Etendue limit on the photosensitive aperture beneath a microlens

A microlens can concentrate the light that falls on a pixel into a smaller opening if the light is allowed to spread over a wider range of angles. The trade between area and angle sets a smallest opening area:

A_d ≥ A_p / (4 N² n² sin²θ_d)     (1)

Symbols and conventions

- A_p is the pixel area, measured in a flat entrance plane in air that touches the top of the microlens. The index of air is set to 1.
- N is the f-number of the camera lens. For an aplanatic lens focused at infinity, with focal length f and pupil diameter D, the sine condition gives the half-angle α of the cone in air as sin α = D/(2f) = 1/(2N).
- The cone axis is normal to the pixel, and the cone is filled at every point of A_p.
- A_d is the area of the flat opening, which is parallel to the entrance plane and filled with a transparent medium of index n.
- θ_d is the largest accepted half-angle, measured from the normal inside that medium, with 0 < θ_d ≤ π/2.
- Lossless collection means that all light crossing A_p within the cone goes down through A_d at angles up to θ_d.

The z axis points down into the pixel.

Derivation 1: conserved volume of ray space

Step 1. Coordinates of a ray. Where a ray crosses a plane of constant z, it has a position r = (x, y) and a transverse optical momentum p = (p_x, p_y). The momentum is the local index times the transverse part of the unit vector along the ray, so |p| = n sin θ. Unprimed quantities belong to the entrance plane and primed ones to the plane of the opening.

Step 2. Change of optical path. Let the stack consist of homogeneous, isotropic pieces, separated by fixed smooth surfaces that refract or reflect. A ray is then a chain of straight segments between points R_0, R_1, ..., R_m, and its optical path length is

V = Σ n_i |R_{i+1} − R_i|,  i = 0, ..., m − 1.

Write P_i = n_i s_i, where s_i is the unit vector along segment i. For a neighbouring ray that meets the same sequence of surfaces,

dV = P_{m−1}·dR_m − P_0·dR_0 + Σ (P_{i−1} − P_i)·dR_i,  i = 1, ..., m − 1.

Each inner displacement dR_i is tangent to the surface at R_i. Snell's law and the law of reflection both keep the tangential part of P, so every term of the last sum vanishes. The end displacements lie in planes of constant z, which leaves

dV = p′·dr′ − p·dr.     (2)

Step 3. An invariant bracket. Let a and b be any two of the four parameters that label the rays. Equation (2) gives

∂V/∂a = p′·∂r′/∂a − p·∂r/∂a,
∂V/∂b = p′·∂r′/∂b − p·∂r/∂b.

Differentiate the first line with respect to b and the second with respect to a, then subtract. The mixed second derivatives of V, r and r′ cancel, and the result is

∂r′/∂a·∂p′/∂b − ∂r′/∂b·∂p′/∂a = ∂r/∂a·∂p/∂b − ∂r/∂b·∂p/∂a.     (3)

Step 4. Volume. Take x, y, p_x and p_y in the entrance plane as the four parameters. Let M be the 4 × 4 matrix of derivatives of (x′, y′, p′_x, p′_y) with respect to them. Equation (3), written for all pairs of parameters, is the matrix equation

Mᵀ J M = J,  with J = [[0, 1], [−1, 0]] in 2 × 2 blocks.

Since det J = 1, taking determinants gives (det M)² = 1. Hence |det M| = 1, and

dx′ dy′ dp′_x dp′_y = dx dy dp_x dp_y.     (4)

Step 5. No overlap. Ray paths are reversible. If two different entrance rays reached the opening at the same point and in the same direction, tracing that ray backwards would have to give two different paths, which is impossible. The collected rays therefore occupy, in the plane of the opening, the same total volume as in the entrance plane. Rays that separate one sequence of surfaces from another are taken to fill no volume.

Step 6. Compare the two volumes. In the entrance plane the cone fills the disc |p| ≤ sin α, whose area is π sin²α. The incoming volume is

G_in = A_p π sin²α = π A_p/(4N²).

At the opening the accepted momenta lie in the disc |p′| ≤ n sin θ_d. The available volume is

G_d = π n² A_d sin²θ_d.

All the incoming rays must fit into the available volume without overlap, so G_in ≤ G_d. Division by π n² sin²θ_d gives (1).

Derivation 2: radiation in thermal equilibrium

This route does not follow rays through the stack. It asks how much thermal radiation can pass through the opening when everything has one temperature T.

Step 1. Radiance in a medium. In a transparent isotropic medium the wavenumber at angular frequency ω is k = nω/c. Counting two polarisations, the number of modes per volume, per solid angle and per interval dk is 2k²/(2π)³. In equilibrium each mode holds the mean thermal energy

ħω/(exp(ħω/(k_B T)) − 1).

This energy travels at the group velocity dω/dk. The power per area normal to the direction of travel, per solid angle and in the interval dω, is the product of these factors. The group velocity turns dk into dω, so

L_n dω = (dω/dk) · 2k²/(2π)³ · ħω/(exp(ħω/(k_B T)) − 1) · dk
       = n² · ħω³/(4π³c²) · 1/(exp(ħω/(k_B T)) − 1) · dω.

With L for the value at n = 1, this reads

L_n = n² L.     (5)

The prefactor can be checked in vacuum, where the flux through a surface into a hemisphere is πL per frequency interval. Its integral over ω is π² k_B⁴ T⁴/(60 ħ³ c²), the Stefan–Boltzmann law.

Step 2. The arrangement. A black body S fills the cone of half-angle α as seen from every point of A_p. Other black bodies fill the remaining directions above the pixel. A black screen covers the entrance plane outside A_p, so light from S enters through A_p alone. Beneath the opening lies a black absorber matched to the filling medium, which returns none of the light that reaches it. All parts are at temperature T.

Step 3. What S sends in. The radiance from S at the entrance plane is L. An area element receives it with the projection factor cos θ, so the power in the interval dω is

P_S = A_p L dω ∫₀^α 2π cos θ sin θ dθ = π A_p L sin²α dω = π A_p L dω/(4N²).

Step 4. What the opening can carry. In equilibrium the radiation in the filling medium has the radiance n²L in every direction. The total power going down through the opening at angles up to θ_d is

P_d = A_d n² L dω ∫₀^θ_d 2π cos θ sin θ dθ = π n² A_d L sin²θ_d dω.

Step 5. A part cannot exceed the whole. Thermal emissions from separate bodies are uncorrelated, so their powers add, and none of these powers is negative. Under lossless collection all of P_S goes down through the opening within θ_d. It is therefore one part of P_d, and

π A_p L dω/(4N²) ≤ π n² A_d L sin²θ_d dω.

The factor πL dω cancels, which again gives (1). The temperature has dropped out. In a linear stack the fraction of light collected does not depend on the strength of the source, so the condition also applies when the cone is filled by an ordinary scene.

Numbers for a front-illuminated pixel

Take a square pixel with a pitch of 2.8 µm, filled by an f/2 cone. Light reaches the silicon through an opening in the metal layers. The opening is filled with a model oxide of assumed index n = 1.5. For a square opening of side w, the square root of (1) gives

w ≥ (pitch)/(2 N n sin θ_d).     (6)

The sine of the half-angle in air is 0.250. For four assumed values of θ_d the limits are:

θ_d = 30°:  A_d/A_p ≥ 0.111,  w ≥ 0.933 µm
θ_d = 45°:  A_d/A_p ≥ 0.0556,  w ≥ 0.660 µm
θ_d = 60°:  A_d/A_p ≥ 0.0370,  w ≥ 0.539 µm
θ_d = 90°:  A_d/A_p ≥ 0.0278,  w ≥ 0.467 µm

The last line accepts the full hemisphere inside the oxide. No choice of θ_d lowers the ray limit further at this n and N.

Equation (6) can also be solved for the f-number. With an assumed opening of side 1.2 µm and θ_d = 30°, lossless collection requires N ≥ 1.56. The f/2 cone meets this condition. A cone with a smaller N than this limit must lose some of its light, whatever the shape of the microlens.

N is varied along the horizontal axis of the plot, which shows the smallest side w allowed by (6) for the four values of θ_d, with the pitch held at 2.8 µm and the index at n = 1.5. Each limit falls as 1/N, and a larger θ_d lowers the whole curve. The curve for θ_d = 30° meets the assumed opening of side 1.2 µm at N = 1.56; at smaller N it lies above that side, so lossless collection is ruled out there.

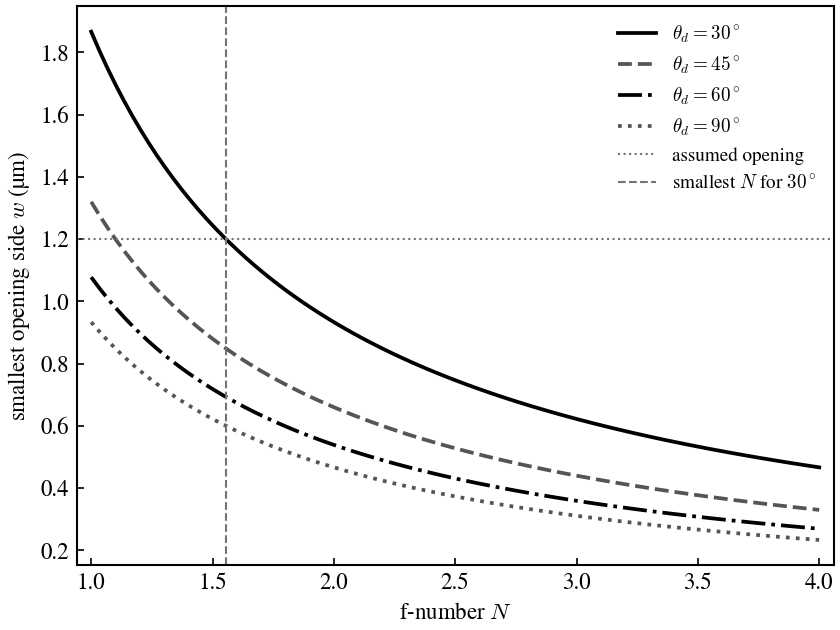

These figures belong to the model with its assumed index and angles. They are necessary conditions: neither derivation constructs a microlens that reaches equality.

What each route assumes

Both routes assume:

- a filled cone in air, centred on the normal, with sin α = 1/(2N) over the whole of A_p;
- a flat opening filled with a uniform, transparent, isotropic medium;
- lossless collection, as defined at the start;
- a ray description, in which area and direction can be specified together at the entrance plane and at the opening.

Derivation 1 further assumes:

- homogeneous, isotropic pieces with smooth, fixed boundaries;
- Snell's law at refracting surfaces and specular reflection at mirrors;
- that each ray continues as a single ray, without splitting or scattering.

It uses neither temperature nor the statistics of light.

Derivation 2 further assumes:

- that the stack is linear, constant in time and leaves the frequency of the light unchanged;
- that thermal equilibrium fills the modes of the medium according to Planck's law;
- that separate thermal bodies emit without correlation.

It uses no law for the path between A_p and A_d. Light may therefore split, scatter or cross a graded index on the way, provided that all of it finally passes the opening within θ_d.